# Appendix: Moment recursion and Padé model of an RC tree

## Conventions and statement

A gate drives a net that is modelled as an RC tree. Node 0, the root, is held by an ideal voltage source $U$. The driver's resistance belongs to the tree. Each node $i=1,\dots,n$ has a parent $p(i)<i$, a resistance $R_i>0$ on the edge from $p(i)$ to $i$, and a capacitance $C_i>0$ to ground. Edge $i$ is the edge that ends at node $i$. All elements are linear and constant, and all nodes are at zero voltage before the source acts.

The transfer function to node $i$ and its moments are defined by

$$H_i(s)=\frac{V_i(s)}{U(s)}=\sum_{j\ge 0} m_j(i)\,s^j .$$

The sign belongs to the moment, and no factorial is split off. The shared resistance $R_{ki}$ is the sum of $R_e$ over the edges $e$ common to the paths from the root to $k$ and from the root to $i$.

**Recursion.** With $m_0(i)=1$,

$$m_j(i)=-\sum_{k=1}^{n}R_{ki}\,C_k\,m_{j-1}(k),\qquad j\ge 1, \tag{1}$$

and the values at all $n$ nodes follow from those of the preceding order in $O(n)$ operations.

**Padé model.** Fix an output node and write $m_j$ for its moments. Let the $q\times q$ Hankel matrices $M=(m_{r+c})$ and $M'=(m_{r+c+1})$, with $r,c=0,\dots,q-1$, be nonsingular. Then the $2q$ moments $m_0,\dots,m_{2q-1}$ determine one strictly proper model

$$\hat H(s)=\frac{P(s)}{Q(s)}=\frac{a_0+a_1s+\dots+a_{q-1}s^{q-1}}{1+b_1s+\dots+b_qs^q}$$

with $q$ poles, counted with multiplicity. Its coefficients obey, with $b_0=1$,

$$\sum_{c=0}^{q-1}m_{r+c}\,b_{q-c}=-m_{r+q},\quad r=0,\dots,q-1;\qquad a_j=\sum_{l=0}^{j}b_l\,m_{j-l}. \tag{2}$$

## Route A: currents and power series

### Recursion

Let $I_i(s)$ be the current that flows through edge $i$ towards node $i$. Kirchhoff's current law at node $i$ reads

$$I_i=sC_iV_i+\sum_{c:\,p(c)=i}I_c .$$

Applied from the leaves upwards, it gives $I_i=s\sum_{k\in T_i}C_kV_k$, where $T_i$ is the subtree that contains $i$ and all its descendants. Ohm's law gives $V_i=V_{p(i)}-R_iI_i$.

These equations form a linear system whose coefficients are polynomials in $s$. At $s=0$ with $U=0$ all currents vanish, hence all voltages vanish, so the system is nonsingular there. Each $H_i$ is therefore a rational function without a pole at $s=0$, and its power series exists.

Divide by $U$ and compare the coefficients of $s^j$. With $m_0(0)=1$ and $m_j(0)=0$ for $j\ge1$ at the root, order zero carries no current and gives $m_0(i)=1$. For $j\ge1$,

$$F_j(i)=C_i\,m_{j-1}(i)+\sum_{c:\,p(c)=i}F_j(c),\qquad m_j(i)=m_j(p(i))-R_i\,F_j(i). \tag{3}$$

Here $F_j(i)$ is the coefficient of $s^j$ in $I_i/U$. Following the second relation from the root down to $i$ gives

$$m_j(i)=-\sum_{e\,\in\,\mathrm{path}(i)}R_e\sum_{k\in T_e}C_k\,m_{j-1}(k).$$

Node $k$ lies in $T_e$ exactly when edge $e$ lies on the path to $k$. Interchanging the sums therefore multiplies $C_km_{j-1}(k)$ by the resistance common to both paths, which is $R_{ki}$. This is equation (1).

Equation (3) also gives the cost. One pass in descending node order forms all $F_j(i)$ with $n$ products and fewer than $n$ additions. One pass in ascending order forms all $m_j(i)$ with $n$ products and $n$ subtractions. An order thus takes fewer than $4n$ operations, and the orders $1,\dots,2q-1$ take $O(qn)$.

### Padé model

Because $Q(0)=1$, the condition $P/Q-H=O(s^{2q})$ is equivalent to

$$Q(s)H(s)-P(s)=O(s^{2q}).$$

The polynomial $P$ has degree at most $q-1$, so the coefficients of $s^{q+r}$ with $r=0,\dots,q-1$ involve $Q$ and $H$ alone:

$$m_{q+r}+\sum_{l=1}^{q}b_l\,m_{q+r-l}=0 .$$

The substitution $l=q-c$ turns this into the Hankel system in (2). Its matrix is $M$, so the $b_l$ exist and are unique. The coefficients of $s^0,\dots,s^{q-1}$ then give the $a_j$ in (2).

It remains to count the poles. Cramer's rule for the unknown $b_q$ replaces the first column of $M$ by $-m_{r+q}$. Moving that column past the other $q-1$ columns produces $M'$, and

$$b_q=(-1)^q\,\frac{\det M'}{\det M}\neq0. \tag{4}$$

Hence $Q$ has degree $q$. Suppose $P$ and $Q$ had a common zero. Cancelling would leave $\hat H=P_1/Q_1$ with $\deg Q_1=d<q$, $\deg P_1<d$ and $Q_1(0)=1$ after normalisation. The coefficients of $s^{d+r}$ in $Q_1H$ would vanish for $r=0,\dots,q-1$, since $d+r\le 2q-2$. Column $d$ of $M$ would then be a linear combination of the columns before it (or zero, if $d=0$), and $M$ would be singular. This contradiction shows that nothing cancels, so $\hat H$ has $q$ poles.

## Route B: time integrals and sums of exponentials

### Recursion

Let $g(t)$ be the vector of node voltages after a unit step at $t=0$, let $y=\mathbf 1-g$ be the distance from the final state, and let $h=g'=-y'$ be the impulse response. Define the matrix $A$ by $(Av)_i=v_i-v_{p(i)}$ with $v_0=0$, and set $D=\mathrm{diag}(R_i)$, $C=\mathrm{diag}(C_i)$. The conductance matrix is $G=A^{T}D^{-1}A$, and charge balance for $t>0$ reads

$$C\,y'=-G\,y,\qquad y(0)=\mathbf 1 .$$

The matrix $A$ is lower triangular with unit diagonal, so $G$ is positive definite. The matrix $C^{-1}G$ is similar to the positive definite matrix $C^{-1/2}GC^{-1/2}$, so $y$ and $h$ decay exponentially. The integrals

$$\mu_j=\frac1{j!}\int_0^\infty t^j\,h(t)\,dt$$

therefore exist. Expanding $e^{-st}$ in $H(s)=\int_0^\infty h\,e^{-st}dt$ for $|s|$ below the slowest decay rate gives $m_j=(-1)^j\mu_j$.

Order zero is $\mu_0=y(0)-y(\infty)=\mathbf 1$. For $j\ge1$ an integration by parts, whose boundary terms vanish, gives

$$\mu_j=-\frac1{j!}\int_0^\infty t^j\,y'\,dt=\frac1{(j-1)!}\int_0^\infty t^{j-1}\,y\,dt .$$

Charge balance supplies $y=-G^{-1}Cy'=G^{-1}Ch$. Inserting it yields

$$\mu_j=G^{-1}C\,\mu_{j-1}. \tag{5}$$

To read off the entries of $G^{-1}=A^{-1}DA^{-T}$, solve $Av=d$: the value $v_i$ is the sum of $d_e$ along the path from the root to $i$. So $(A^{-1})_{ie}$ is 1 if $e$ lies on that path and 0 otherwise, and

$$(G^{-1})_{ik}=\sum_e (A^{-1})_{ie}\,R_e\,(A^{-1})_{ke}=R_{ik}.$$

With $m_j=(-1)^j\mu_j$, equation (5) becomes equation (1). The cost follows from sparsity. Equation (5) is evaluated by solving $A^{T}f=C\mu_{j-1}$ and then $A\mu_j=Df$. Both matrices are triangular with fewer than $2n$ nonzero entries, so the two substitutions take $O(n)$ operations.

### Padé model

Seek an impulse response made of $q$ exponentials,

$$\hat h(t)=\sum_{l=1}^{q}\frac{w_l}{\tau_l}\,e^{-t/\tau_l},\qquad \mathrm{Re}\,\tau_l>0,\quad \tau_l\ \text{distinct}.$$

Since $\int_0^\infty t^je^{-t/\tau}dt=j!\,\tau^{j+1}$, its time integrals are the power sums $\hat\mu_j=\sum_l w_l\tau_l^{\,j}$. Let

$$\prod_{l=1}^{q}(z-\tau_l)=z^q+\sum_{c=0}^{q-1}\alpha_c z^c .$$

This polynomial vanishes at every $\tau_l$. Multiplying by $w_l\tau_l^{\,r}$ and summing over $l$ shows that a model with $\hat\mu_j=\mu_j$ for $j=0,\dots,2q-1$ must satisfy

$$\sum_{c=0}^{q-1}\mu_{r+c}\,\alpha_c=-\mu_{r+q},\qquad r=0,\dots,q-1. \tag{6}$$

The matrix $N=(\mu_{r+c})$ arises from $M$ by changing the sign of every second row and every second column, so $\det N=\det M\ne0$. The $\alpha_c$ are thus unique, and so are the $\tau_l$ as roots.

Conversely, let the polynomial built from the solution of (6) have distinct roots with positive real part. The equations $\sum_lw_l\tau_l^{\,j}=\mu_j$ for $j=0,\dots,q-1$ have a Vandermonde matrix with distinct nodes and fix the $w_l$. The power sums and the given $\mu_j$ obey the same recurrence (6) and agree in their first $q$ members, so they agree up to $j=2q-1$. All $2q$ moments are matched.

No exponential drops out. With the Vandermonde matrix $X_{lc}=\tau_l^{\,c}$ one has $N=X^{T}\mathrm{diag}(w_l)X$, and

$$\det N=\prod_l w_l\prod_{l<l'}(\tau_l-\tau_{l'})^2. \tag{7}$$

As $\det N\neq0$, every $w_l$ is nonzero. The Laplace transform is $\hat H(s)=\sum_lw_l/(1+s\tau_l)$, which is strictly proper with $q$ poles at $-1/\tau_l$. Its denominator is

$$\prod_l(1+s\tau_l)=\sum_{c=0}^{q}\alpha_c(-s)^{q-c},\qquad \alpha_q=1,$$

so $b_{q-c}=(-1)^{q-c}\alpha_c$. Inserting this and $\mu_j=(-1)^jm_j$ into (6) gives every term of row $r$ the common factor $(-1)^{q+r}$. Dividing by it leaves the Hankel system in (2).

## Three-pole model of a net with a large side load

The model net has five nodes. The path to the receiver runs through nodes 1, 2 and 3, and the side branch runs from node 1 through node 4 to node 5. An assumed unit resistance $R_u$ of 100 Ω and an assumed unit capacitance $C_u$ of 10 fF set the scale. Their product is the time unit $t_u=R_uC_u$, here 1 ps. The element values are model assumptions as well:

| Node | Parent | Resistance / $R_u$ | Capacitance / $C_u$ |
|---|---|---|---|
| 1 | 0 | 2 | 1 |
| 2 | 1 | 1 | 1 |
| 3 (receiver) | 2 | 1 | 1 |
| 4 | 1 | 1 | 1 |
| 5 (side load) | 4 | 1 | 10 |

Five applications of (3) give the moments at node 3:

| Order $j$ | $m_j(3)/t_u^{\,j}$ |
|---|---|
| 0 | 1 |
| 1 | −31 |
| 2 | 1328 |
| 3 | −60305 |
| 4 | 2756529 |
| 5 | −126087210 |

The side load shares the resistance $R_{53}=2R_u$ with the receiver's path. By (1) it contributes a fraction 0.645 of $-m_1(3)$.

For $q=3$, in units of $t_u$, the determinants are $\det M=$ −1.81 × 10⁶ and $\det M'=$ 3.39 × 10⁸. Both are nonzero, so the model exists. The system (2) reads

$$\begin{pmatrix}m_0&m_1&m_2\\m_1&m_2&m_3\\m_2&m_3&m_4\end{pmatrix}\begin{pmatrix}b_3\\b_2\\b_1\end{pmatrix}=-\begin{pmatrix}m_3\\m_4\\m_5\end{pmatrix}.$$

Its solution is $b_1=$ 51.346 $t_u$, $b_2=$ 260.30 $t_u^2$ and $b_3=$ 187.09 $t_u^3$. The time constants are the roots of $z^3-b_1z^2+b_2z-b_3$, and the weights follow from the first three moments:

| $l$ | $\tau_l$ (ps) | $w_l$ |
|---|---|---|
| 1 | 45.7 | 0.629 |
| 2 | 4.74 | 0.487 |
| 3 | 0.863 | −0.116 |

The roots are positive and distinct, so both routes apply. The unit-step response of the model is $1-\sum_lw_le^{-t/\tau_l}$. It takes the value one half at 13.30 ps. The response of the full five-node tree does so at 13.30 ps. A one-pole model, $q=1$, has the time constant $-m_1$ and gives $-m_1\ln2=$ 21.49 ps. For this net the three-pole value lies closer to that of the full tree.

How well do the two models follow the tree over the whole rise, and not only at one half? The plot shows the unit-step responses at node 3 on a logarithmic time axis, for the element values of the table with a side load of 10 $C_u$ and $t_u=$ 1 ps. The three-pole curve nearly coincides with that of the full tree, whereas the one-pole curve reaches one half too late and runs ahead of the tree towards the end of the rise.

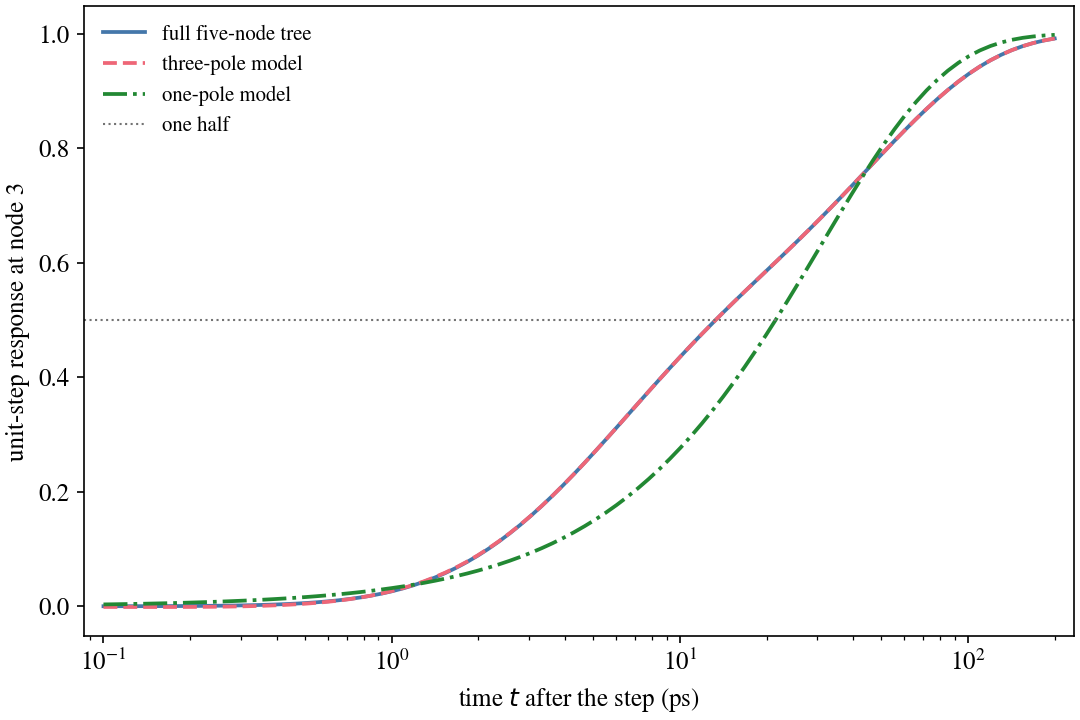

The matched moments do not fix the start of the waveform. By the initial-value theorem the model's step response begins with the slope $a_2/b_3$, which is −0.0183 per ps. In the tree, node 3 starts with slope zero, because at $t=0^+$ nodes 1 to 5 are all at zero voltage and no current reaches node 3. The negative slope of the model means that its response first dips below zero.

## What each route assumes

Both routes assume a linear RC tree with grounded capacitors, an ideal source at the root, zero initial voltages and positive resistances. Both need $\det M\neq0$ for a unique denominator.

**Route A** derives from the current law and Ohm's law that the network equations are nonsingular at $s=0$. It does not use the sign of the capacitances. Its Padé step is formal algebra with power series. It admits repeated poles and poles in the right half-plane, and it needs $\det M'\ne0$ to secure degree $q$. It gives no statement on stability.

**Route B** assumes positive capacitances, from which it derives the exponential decay that makes the time integrals converge. Its Padé step further assumes distinct time constants with positive real part. This makes the model a decaying sum of exponentials and implies $\det M'\neq0$ through (4), since $b_q=\prod_l\tau_l$. Where the roots of the polynomial in (6) violate this assumption, Route B makes no claim, while the algebraic model of Route A still exists if $\det M$ and $\det M'$ are nonzero.